# Two antiserial Ag-Ge-Se cells: loop symmetry and origin slopes

## Problem

Two Ag-Ge-Se memory cells are connected in series with opposite polarity. They carry a current $i$, and $v$ is the total voltage drop along positive $i$. Model cell $n=1,2$ by a state $0<x_n<1$ and a resistance

$$R_n=R_\text{off}-\Delta R\,x_n,\qquad \Delta R=R_\text{off}-R_\text{on},$$

with the assumed drift laws

$$\dot x_1=k_1x_1(1-x_1)\,i,\qquad \dot x_2=-k_2x_2(1-x_2)\,i.$$

Assume $R_\text{on}$ = 1 kΩ, $R_\text{off}$ = 10 kΩ, drift coefficients $k_1$ = 3 nC⁻¹ and $k_2$ = 1 nC⁻¹, and initial states $x_{10}$ = 0.1 and $x_{20}$ = 0.9. All results belong to this model.

From $t=0$ the drive is $i=I_0\sin\omega t$, with $I_0$ = 10 µA and $f=\omega/2\pi$ = 1 kHz.

1. Show that the pair is a charge-controlled memristor, $v=M(q)\,i$.
2. Show that its loop is symmetric under $(v,i)\to(-v,-i)$.
3. Find the slopes $dv/di$ at the origin.
4. Compare them with $v/i$ at peak current, and with the case $k_2=k_1$.

## Solution

**1. Memristance.** Let $q$ be the charge passed since $t=0$. With $dq=i\,dt$, the drift laws separate:

$$\frac{dx_1}{x_1(1-x_1)}=k_1\,dq,\qquad \frac{dx_2}{x_2(1-x_2)}=-k_2\,dq.$$

Integration gives

$$x_1=\frac{x_{10}e^{k_1q}}{1-x_{10}+x_{10}e^{k_1q}},\qquad x_2=\frac{x_{20}e^{-k_2q}}{1-x_{20}+x_{20}e^{-k_2q}}.$$

The series resistances add, so $v=M(q)\,i$ with the smooth, positive memristance

$$M(q)=2R_\text{off}-\Delta R\,[x_1(q)+x_2(q)].$$

**2. Symmetry.** The charge is

$$q(t)=\int_0^t I_0\sin\omega t'\,dt'=\frac{I_0}{\omega}(1-\cos\omega t).$$

Both $q$ and $i$ have the period $T=1/f$, so the loop closes. Since $q(T-t)=q(t)$ and $i(T-t)=-i(t)$,

$$v(T-t)=M(q(t))\,[-i(t)]=-v(t).$$

Each point $(v,i)$ therefore has a partner $(-v,-i)$ on the loop. The argument holds for any single-valued $M(q)$, so unequal drift coefficients preserve the symmetry.

**3. Origin slopes.** Where $di/dt\ne0$, differentiating $v=M(q)\,i$ with $\dot q=i$ gives

$$\frac{dv}{di}=\frac{\dot v}{di/dt}=M(q)+\frac{dM}{dq}\,\frac{i^2}{I_0\omega\cos\omega t}.$$

The loop passes through the origin at $\omega t=0$ and $\pi$. There $i=0$ and $\cos\omega t=\pm1$, so the second term vanishes. These are also the instants of minimum charge, $q=0$, and maximum charge, $q_\text{max}=2I_0/\omega$. Hence

$$\boxed{\left.\frac{dv}{di}\right|_{\omega t=0}=M(0),\qquad \left.\frac{dv}{di}\right|_{\omega t=\pi}=M(q_\text{max})}$$

With the data,

$q_\text{max}$ = 2 × 10 µA / (6280 s⁻¹) = 3.18 nC,

so $k_1q_\text{max}$ = 9.55 and $k_2q_\text{max}$ = 3.18. The formulas of step 1 then give:

| $\omega t$ | $q$ (nC) | $x_1$ | $x_2$ | $M$ (kΩ) | $v$ (mV) |
|---|---|---|---|---|---|
| $0$ | 0 | 0.1000 | 0.9000 | 11 | 0 |
| $\pi/2$ | 1.59 | 0.9294 | 0.6470 | 5.81 | 58.1 |
| $\pi$ | 3.18 | 0.9994 | 0.2717 | 8.56 | 0 |
| $3\pi/2$ | 1.59 | 0.9294 | 0.6470 | 5.81 | −58.1 |

The two slopes are

$M(0)$ = 20 kΩ − 9 kΩ × 1.000 = **11 kΩ**,

$M(q_\text{max})$ = 20 kΩ − 9 kΩ × 1.271 = **8.56 kΩ**.

**4. Comparison.** At peak current, $v/i$ = 58.1 mV / 10 µA = 5.81 kΩ, which is below both origin slopes. In the first quarter period, cell 1 loses more resistance than cell 2 gains, and in the second quarter the balance reverses. The origin slopes thus give $M$ at the extremes of charge, which need not be the extremes of $M$.

For $k_2=k_1$, the initial condition $x_{10}+x_{20}=1$ makes $x_1+x_2=1$ at every $q$. Then $M=R_\text{off}+R_\text{on}$ = 11 kΩ is constant, the two slopes coincide, and the loop collapses to a straight line.

Compared with this straight line, the $v$–$i$ curve for $k_1$ = 3 nC⁻¹ and $k_2$ = 1 nC⁻¹, plotted for the same drive of 10 µA at 1 kHz, opens into a pinched loop that is symmetric under $(v,i)\to(-v,-i)$. Its low-charge branch is tangent to that line at the origin, with slope $M(0)$ = 11 kΩ, while its high-charge branch crosses the origin with slope $M(q_\text{max})$ = 8.56 kΩ. The branches join at peak current, where $|v|$ = 58.1 mV is smaller than on either tangent.

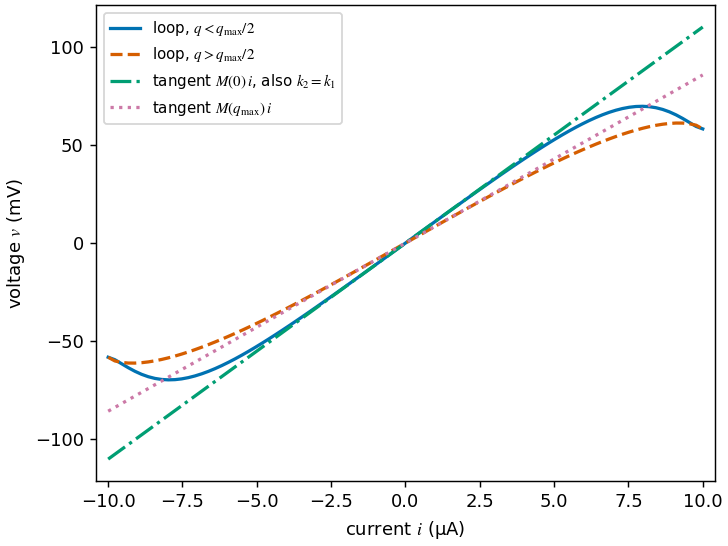

